Dear colleague,

Averaged over many arrays, random phase errors lower the main-lobe peak of the array factor and add a uniform floor under its sidelobes. Both effects follow from one average, which I work out below. The same algebra gives a way to read the phase error from a measured far field.

**Premises and conventions.** The array has $N\ge 2$ identical emitters with equal amplitudes, the same polarisation and uniform pitch $d$. You observe it in the far field at wavelength $\lambda$, in the plane containing the row. Emission angles $\theta$ are measured from the normal to the row, and the phase shifters are programmed to steer to $\theta_0$. The steering coordinate is

$$u=\frac{2\pi d}{\lambda}\,(\sin\theta-\sin\theta_0).$$

Emitter $n$, with $n=0,\dots,N-1$, carries an unwanted phase $\varphi_n$ in radians. These phases are independent Gaussian variables with zero mean and variance $s^2$. A phase offset common to all emitters would cancel in the power, so setting the mean to zero loses nothing.

I divide the measured intensity by the pattern of a single emitter, which is a common factor. What remains is the array factor, normalised so that the error-free array has $P=1$ at $u=0$:

$$a(u)=\frac1N\sum_{n=0}^{N-1}e^{i(nu+\varphi_n)},\qquad P(u)=|a(u)|^2 .$$

"Main-lobe peak" means $P(0)$, the power in the programmed direction. Angle brackets denote the mean over many arrays with the same error statistics.

**Step 1: the mean phasor.** Write $\varphi=st$, where $t$ has the standard normal density $g(t)=e^{-t^2/2}/\sqrt{2\pi}$. The sine part of $\langle e^{i\varphi}\rangle$ vanishes because $g$ is even. This leaves

$$\mu(s)=\int_{-\infty}^{\infty}g(t)\cos(st)\,dt .$$

Differentiate with respect to $s$, use $t\,g=-g'$, and integrate by parts. The boundary terms vanish because $g$ does:

$$\mu'(s)=-\int t\,g\,\sin(st)\,dt=\int g'\sin(st)\,dt=-s\int g\cos(st)\,dt=-s\,\mu(s).$$

Since $\mu(0)=1$, the solution is

$$\langle e^{i\varphi}\rangle=\mu=e^{-s^2/2}.$$

**Step 2: split each phasor.** Set $e^{i\varphi_n}=\mu+\zeta_n$. By construction $\langle\zeta_n\rangle=0$. Each phasor has unit modulus, so

$$\langle|\zeta_n|^2\rangle=\langle|e^{i\varphi_n}|^2\rangle-\mu^2=1-e^{-s^2}.$$

For $m\ne n$, independence gives $\langle\zeta_m\zeta_n^*\rangle=\langle\zeta_m\rangle\langle\zeta_n^*\rangle=0$.

The field splits in the same way, $a(u)=\mu\,a_0(u)+\delta a(u)$, with

$$a_0(u)=\frac1N\sum_{n=0}^{N-1}e^{inu},\qquad \delta a(u)=\frac1N\sum_{n=0}^{N-1}\zeta_n e^{inu}.$$

The first part is the ideal beam with its amplitude reduced by $\mu$. The second is the field of $N$ uncorrelated sources.

**Step 3: average the power.** Expanding the square gives

$$\langle P(u)\rangle=\mu^2|a_0|^2+2\mu\,\mathrm{Re}\big(a_0^*\langle\delta a\rangle\big)+\langle|\delta a|^2\rangle .$$

The middle term is zero because $\langle\delta a\rangle=0$. In the last term the $N$ diagonal contributions survive:

$$\langle|\delta a|^2\rangle=\frac1{N^2}\sum_{m,n}e^{i(m-n)u}\langle\zeta_m\zeta_n^*\rangle=\frac{1-e^{-s^2}}{N}.$$

The ideal pattern is a geometric series,

$$P_0(u)=|a_0(u)|^2=\frac{\sin^2(Nu/2)}{N^2\sin^2(u/2)},$$

with the limiting value 1 at $u=0$ and at every other multiple of $2\pi$. Together,

$$\boxed{\;\langle P(u)\rangle=e^{-s^2}P_0(u)+\frac{1-e^{-s^2}}{N}\;}$$

No expansion in $s$ was made, so the formula holds for any $s$ under the premises above.

**Step 4: read off peak and floor.** At $u=0$ the ideal pattern equals 1, and the mean main-lobe peak is

$$\langle P(0)\rangle=e^{-s^2}+\frac{1-e^{-s^2}}{N}.$$

At the ideal nulls, $u_k=2\pi k/N$ with $k=1,\dots,N-1$, the deterministic term vanishes. The floor remains:

$$F=\frac{1-e^{-s^2}}{N}.$$

Between the nulls, the attenuated ideal sidelobes $e^{-s^2}P_0(u)$ sit on top of this floor. Both $\langle P(0)\rangle$ and $F$ are relative to the ideal peak. Relative to the mean peak of the imperfect array, the floor is $F/\langle P(0)\rangle$.

**Step 5: where the floor takes over.** Since $\sin^2(Nu/2)\le1$, the deterministic term is at most $e^{-s^2}/[N^2\sin^2(u/2)]$. This bound lies below $F$ when

$$\sin^2\frac u2>\frac{e^{-s^2}}{N(1-e^{-s^2})}=\frac1{N(e^{s^2}-1)} .$$

If $N(e^{s^2}-1)>1$, the condition defines a crossover

$$u_c=2\arcsin\frac1{\sqrt{N(e^{s^2}-1)}} .$$

For $u_c<u<2\pi-u_c$, the random part of the mean pattern exceeds the deterministic part, even at the tops of the ideal sidelobes.

**Step 6: a power balance for each chip.** Before any averaging, sum the power of one array over the main-lobe direction and all the nulls:

$$\sum_{k=0}^{N-1}P(u_k)=\frac1{N^2}\sum_{m,n}e^{i(\varphi_m-\varphi_n)}\sum_{k=0}^{N-1}e^{2\pi ik(m-n)/N}.$$

For $m=n$ the inner sum is $N$. For $m\neq n$ it is a geometric series with ratio $q=e^{2\pi i(m-n)/N}$. Here $q\ne1$ because $0<|m-n|<N$, while $q^N=1$, so the series sums to zero. Hence

$$P(0)+\sum_{k=1}^{N-1}P(u_k)=1$$

for every set of phase errors. Power missing from the main-lobe direction reappears at the nulls. The mean values respect this balance, since $\langle P(0)\rangle+(N-1)F=1$.

This gives you a measurement that needs no error-free reference array. Let $r$ be the average of the $N-1$ null powers of one chip, divided by that chip's power at $u=0$. The input power cancels in this ratio. The balance becomes $P(0)\,[1+(N-1)r]=1$, so

$$P(0)=\frac1{1+(N-1)r}.$$

If $d>\lambda/2$, the accessible range of $u$ is wider than $2\pi$, and every null can be reached up to a shift by $2\pi$, which leaves $P$ unchanged.

To find $s$, average the null powers and the peak powers separately over many chips driven with equal input power, and call the ratio of the two averages $\rho=F/\langle P(0)\rangle$. Multiplying numerator and denominator by $N$ gives

$$\rho=\frac{1-e^{-s^2}}{1+(N-1)e^{-s^2}} .$$

Solving for $e^{-s^2}$ and taking the logarithm yields

$$s^2=\ln\frac{1+(N-1)\rho}{1-\rho}.$$

**Your array in numbers.** Take the silicon array with $N=$ 64 channels and a root-mean-square phase error $s=$ 0.3 rad, under the premises above. Decibel values are $10\log_{10}$ of mean powers.

| Quantity | Value |
|---|---|
| Coherent part of the peak, $e^{-s^2}$ | 0.9139 |
| Mean peak relative to ideal, $\langle P(0)\rangle$ | 0.9153 |
| Main-lobe loss | 0.384 dB |
| Floor relative to the ideal peak, $F$ | 0.00134 |
| The same floor in decibels | −28.71 dB |
| Floor relative to the actual mean peak | −28.33 dB |
| Crossover $u_c$ | 0.839 rad |

The crossover lies 8.55 null spacings from the beam centre. Between there and the mirror-image point before the next grating lobe, random phase errors set the larger part of your mean sidelobe power. The main lobe, meanwhile, gives up on average 8.47 percent of its ideal peak power.

The upper bound on the deterministic sidelobes is compared with the random floor $F$ for $N=$ 64 and $s=$ 0.3 rad, in decibels relative to the ideal peak. The bound falls below the floor at $u_c=$ 0.839 rad. The sum of the two, which the mean pattern $\langle P(u)\rangle$ cannot exceed, follows the bound near the beam and flattens towards the floor beyond the crossover.

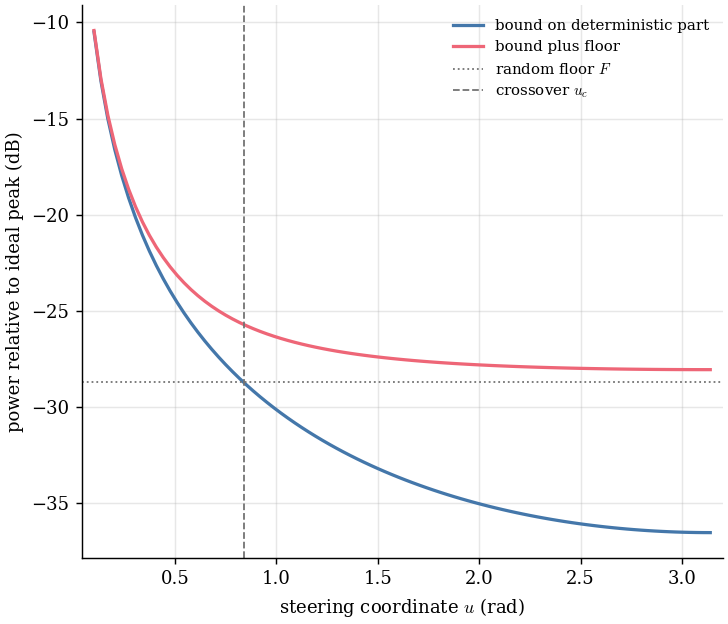

